\section*{The Abe correction to the Debye--H\"uckel energy, with a misplaced constant}

\paragraph{Wrong attempt: premises.}
The attempt below ends in a wrong energy, Eq.~\eqref{eq:wrong}; its premises are sound and serve again in the repair. Take $N$ classical point protons of charge $e$ and density $n$ in a rigid, uniform, neutralising background, in the thermodynamic limit. This is the one-component plasma (OCP). In SI units, with $\beta=1/k_BT$, define
\begin{equation}
\ell=\frac{\beta e^2}{4\pi\varepsilon_0},\qquad
a=\Bigl(\frac{3}{4\pi n}\Bigr)^{1/3},\qquad
\Gamma=\frac{\ell}{a},\qquad
\kappa^2=4\pi n\ell,\qquad
g=\kappa\ell=\sqrt3\,\Gamma^{3/2}.
\end{equation}
Let $F$ and $U$ be the free energy and internal energy in excess of the ideal gas, and put $f=\beta F/N$, $u=\beta U/N$. Since $g\propto\beta^{3/2}$ at fixed density, the Gibbs--Helmholtz relation reads
\begin{equation}\label{eq:GH}
u=\beta\Bigl(\frac{\partial f}{\partial\beta}\Bigr)_n=\frac32\,g\,\frac{df}{dg}.
\end{equation}

\paragraph{At ``summing the chains''.}
Expand the Mayer diagrams of $-f$ in Coulomb bonds $-\ell/r$. The background cancels the single-bond diagram. In Fourier space the chains of bonds form a geometric series, whose sum is the screened bond $-w$:
\begin{equation}
\hat w(k)=\frac{4\pi\ell/k^2}{1+\kappa^2/k^2}=\frac{4\pi\ell}{k^2+\kappa^2},
\qquad w=g\,\frac{e^{-x}}{x},\qquad x=\kappa r.
\end{equation}
Closed chains, the rings, give the Debye--H\"uckel term:
\begin{equation}
f_{\rm ring}=\frac1{2n}\int\frac{d^3k}{(2\pi)^3}
\Bigl[\ln\Bigl(1+\frac{\kappa^2}{k^2}\Bigr)-\frac{\kappa^2}{k^2}\Bigr]
=-\frac{\kappa^3}{12\pi n}=-\frac g3 .
\end{equation}

\paragraph{At ``the screened two-body diagrams''.}
The remaining diagrams consist of junctions, points where three or more screened bonds meet. Two junctions joined by $m\ge3$ bonds contribute $(n/2)\int d^3r\,(-w)^m/m!$ to $-f$. Summing under the integral and using $4\pi n/\kappa^3=1/g$ gives
\begin{equation}\label{eq:S}
f=-\frac g3-S,\qquad
S=\frac1{2g}\int_0^\infty x^2\Bigl(e^{-w}-1+w-\frac{w^2}{2}\Bigr)dx .
\end{equation}
A diagram with $V$ junctions and $B\ge3V/2$ bonds carries the explicit factor $g^{B-V+1}$, whose exponent is at least 3 for $V\ge3$. We drop the diagrams with $V\ge3$. This truncation and $g\ll1$ are premises of all that follows, and the remainders quoted refer to the diagrams retained. The expansion of Eq.~\eqref{eq:S}, derived in the repair, is
\begin{equation}\label{eq:f}
f=-\frac g3-\frac{g^2}{12}\Bigl(L-\frac{11}{6}\Bigr)+O(g^3\ln g),
\qquad L=\ln(3g)+2\gamma_E ,
\end{equation}
where $\gamma_E$ is Euler's constant.

\paragraph{Wrong attempt: the conclusion.}
By Eq.~\eqref{eq:GH}, a power $g^p$ in $f$ enters $u$ multiplied by $3p/2$. The attempt therefore multiplies the first term of Eq.~\eqref{eq:f} by $3/2$ and the second by 3, and copies the bracket. With $g^2=3\Gamma^3$ and $\ln(3g)=\frac32\ln(3\Gamma)$ it arrives at
\begin{equation}\label{eq:wrong}
\begin{split}
u_{\rm wrong}&=-\frac g2-\frac{g^2}{4}\Bigl(L-\frac{11}{6}\Bigr)\\
&=-\frac{\sqrt3}{2}\Gamma^{3/2}
-3\Gamma^3\Bigl[\frac38\ln(3\Gamma)+\frac{\gamma_E}{2}-\frac{11}{24}\Bigr]
\qquad\text{(wrong).}
\end{split}
\end{equation}

\paragraph{The symptom: charging does not return the free energy.}
Because $f$ vanishes at $g=0$, integrating Eq.~\eqref{eq:GH} over the coupling must recover Eq.~\eqref{eq:f}. The wrong energy gives instead
\begin{equation}
\frac23\int_0^g u_{\rm wrong}(g')\,\frac{dg'}{g'}
=-\frac g3-\frac{g^2}{12}\Bigl(L-\frac73\Bigr).
\end{equation}
The constant went in as $11/6$ and has come back as $7/3$.

A second test avoids the expansion. At fixed $x$ we have $g\,\partial w/\partial g=w$, so Eqs.~\eqref{eq:GH} and \eqref{eq:S} give $u=-g/2+u_2$ with
\begin{equation}\label{eq:u2}
u_2=-\frac32\,g\frac{dS}{dg}
=\frac{3}{4g}\int_0^\infty x^2\Bigl[(1+w)e^{-w}-1+\frac{w^2}{2}\Bigr]dx .
\end{equation}
If Eq.~\eqref{eq:wrong} were right, $C=L+4u_2/g^2$ would tend to $11/6$ as $g\to0$. Numerical integration yields:
\begin{center}
\begin{tabular}{lc}
$\Gamma$ & $C$\\
\hline
0.05 & 1.449\\
0.01 & 1.350\\
0.002 & 1.335
\end{tabular}
\end{center}
These values move away from $11/6$ and towards $4/3$.

The second test is carried over a continuous range of couplings in the figure, which shows $C$ from the unexpanded integral, Eq.~\eqref{eq:u2}, against $\Gamma$. As the coupling is weakened, $C$ levels off at $4/3$, a full $1/2$ below the constant that Eq.~\eqref{eq:wrong} requires. The rise at stronger coupling comes mostly from the $g^3$ term of the series in Eq.~\eqref{eq:u2series}, which is derived below and drawn for comparison.

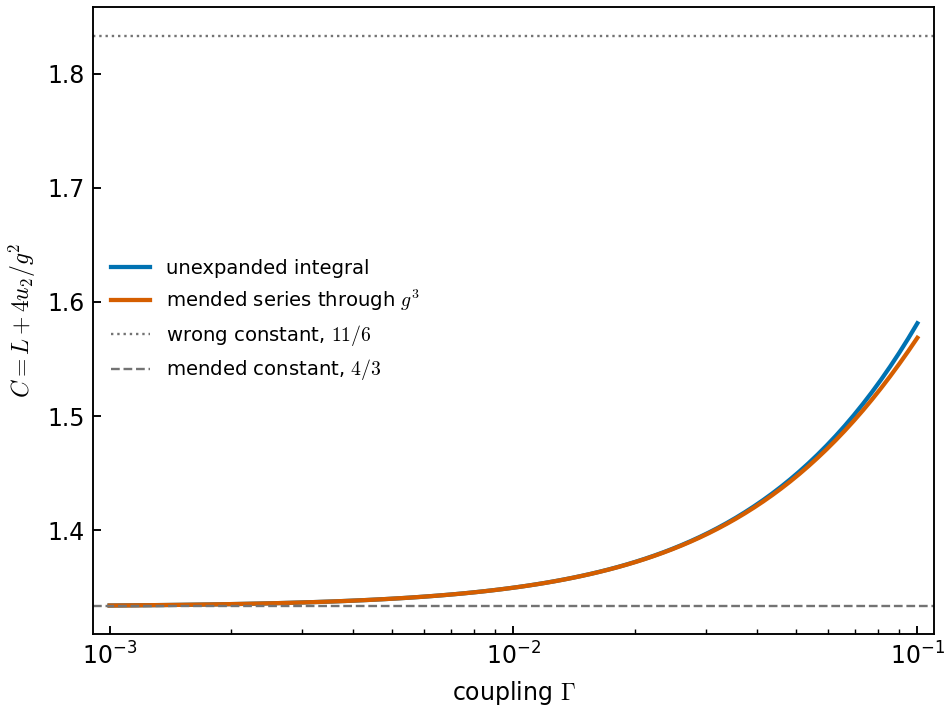

\paragraph{The faulty line.}
The fault is the copied bracket in the first line of Eq.~\eqref{eq:wrong}. The rule for powers does not cover $g^2\ln g$: the logarithm depends on temperature, with $g\,dL/dg=1$. For any constant $b$,
\begin{equation}\label{eq:rule}
\frac32\,g\frac{d}{dg}\Bigl[-\frac{g^2}{12}(L-b)\Bigr]
=-\frac{g^2}{4}\Bigl[L-\Bigl(b-\frac12\Bigr)\Bigr].
\end{equation}
The constant $11/6$ belongs to the free energy; its partner in the internal energy is $11/6-1/2=4/3$.

\paragraph{Mended derivation: where $11/6$ comes from.}
Expanding the integrand of Eq.~\eqref{eq:S} in $w$ fails, because the cubic term gives $\int e^{-3x}dx/x$, divergent at the origin. We use a Mellin representation instead. Write $G(s)$ for Euler's gamma function, to keep it apart from the coupling. For $-3<\sigma<-2$ and $\operatorname{Re}s=\sigma$,
\begin{equation}
\begin{split}
e^{-w}-1+w-\frac{w^2}{2}&=\frac1{2\pi i}\int_{\sigma-i\infty}^{\sigma+i\infty}G(s)\,w^{-s}\,ds,\\
\int_0^\infty x^2w^{-s}\,dx&=g^{-s}\,G(s+3)\,(-s)^{-s-3}.
\end{split}
\end{equation}
The double integral converges absolutely, so the order may be exchanged:
\begin{equation}\label{eq:MB}
S=\frac1{2g}\,\frac1{2\pi i}\int_{\sigma-i\infty}^{\sigma+i\infty}K(s)\,ds,
\qquad K(s)=G(s)\,G(s+3)\,(-s)^{-s-3}g^{-s}.
\end{equation}
By Stirling's formula $K$ decays exponentially along vertical lines. Moving the line to the left collects the residues of double poles at $s=-3,-4,\dots$, in ascending powers of $g$.

Near the first pole put $s=-3+\delta$. The factors are
\begin{equation}
\begin{split}
G(s)&=-\frac16\Bigl[\frac1\delta+1+\frac12+\frac13-\gamma_E+O(\delta)\Bigr],\\
G(s+3)&=\frac1\delta-\gamma_E+O(\delta),\\
(-s)^{-s-3}g^{-s}&=g^3\bigl[1-\delta\ln(3g)+O(\delta^2)\bigr].
\end{split}
\end{equation}
Thus $11/6$ is the harmonic sum $1+\frac12+\frac13$, and
\begin{equation}\label{eq:pole}
K=-\frac{g^3}{6}\Bigl[\frac1{\delta^2}+\frac{11/6-L}{\delta}+O(1)\Bigr].
\end{equation}
The same expansion at $s=-4$ gives the residue $(g^4/6)[\ln(4g)+2\gamma_E-17/6]$. Together they yield
\begin{equation}
S=\frac{g^2}{12}\Bigl(L-\frac{11}{6}\Bigr)
+\frac{g^3}{12}\Bigl[\ln(4g)+2\gamma_E-\frac{17}{6}\Bigr]+O(g^4\ln g),
\end{equation}
which proves Eq.~\eqref{eq:f}.

\paragraph{Mended derivation: where $4/3$ comes from.}
Applied to Eq.~\eqref{eq:MB}, the operator $-\frac32g\,d/dg$ multiplies the integrand by $\frac32(1+s)$. The exponential decay survives, so the expansion may be differentiated term by term. At the first pole the new factor is $-3(1-\delta/2)$. The wrong attempt amounts to keeping the $-3$ and discarding $\delta/2$, which combines with the $1/\delta^2$ of Eq.~\eqref{eq:pole} to change the residue. Keeping both reproduces the shift in Eq.~\eqref{eq:rule}, and the two poles give
\begin{equation}\label{eq:u2series}
u_2=-\frac{g^2}{4}\Bigl(L-\frac43\Bigr)
-\frac{3g^3}{8}\Bigl[\ln(4g)+2\gamma_E-\frac52\Bigr]+O(g^4\ln g).
\end{equation}
In terms of $\Gamma$, the correct energy is
\begin{equation}\label{eq:right}
\boxed{\;\frac{\beta U}{N}=-\frac{\sqrt3}{2}\Gamma^{3/2}
-3\Gamma^3\Bigl[\frac38\ln(3\Gamma)+\frac{\gamma_E}{2}-\frac13\Bigr]
+O(\Gamma^{9/2}\ln\Gamma)\;}
\end{equation}
Its integral over the coupling returns Eq.~\eqref{eq:f}, with $11/6$ restored.

\paragraph{The size of the error.}
Subtracting the displayed terms of Eq.~\eqref{eq:right} from Eq.~\eqref{eq:wrong} leaves
\begin{equation}
\Delta u=\frac{g^2}{8}=\frac38\,\Gamma^3 .
\end{equation}
The wrong energy is too high, although its Debye--H\"uckel term and the coefficient of its logarithm are correct. For protons at $\Gamma=0.05$ we have $g=0.0194$, and the energies are:
\begin{center}
\begin{tabular}{lcc}
 & $10^4\,(u+g/2)$ & $10^4\,u$\\
\hline
Debye--H\"uckel & $0$ & $-96.825$\\
Wrong, Eq.~\eqref{eq:wrong} & $3.304$ & $-93.520$\\
Mended, Eq.~\eqref{eq:right} & $2.836$ & $-93.989$\\
Unexpanded integral, Eq.~\eqref{eq:u2} & $2.944$ & $-93.881$
\end{tabular}
\end{center}
The error, $10^4\Delta u=0.469$, is 0.50\,\% of the magnitude of the excess energy but 16.5\,\% of the Abe correction $u+g/2$. The latter fraction equals $1/[2(4/3-L)]$, so it falls logarithmically as the coupling is weakened.

In the same table units, the unexpanded integral exceeds the mended value by $0.108$, of which the $g^3$ term of Eq.~\eqref{eq:u2series} supplies $0.106$. The slip is 4.3 times this remainder of the two-body expansion.

At a temperature of 10⁵ K, the chosen coupling corresponds to $a=3.34$ nm. The Abe correction is then 2.44 meV per proton; the wrong formula gives 2.85 meV, too much by 0.40 meV.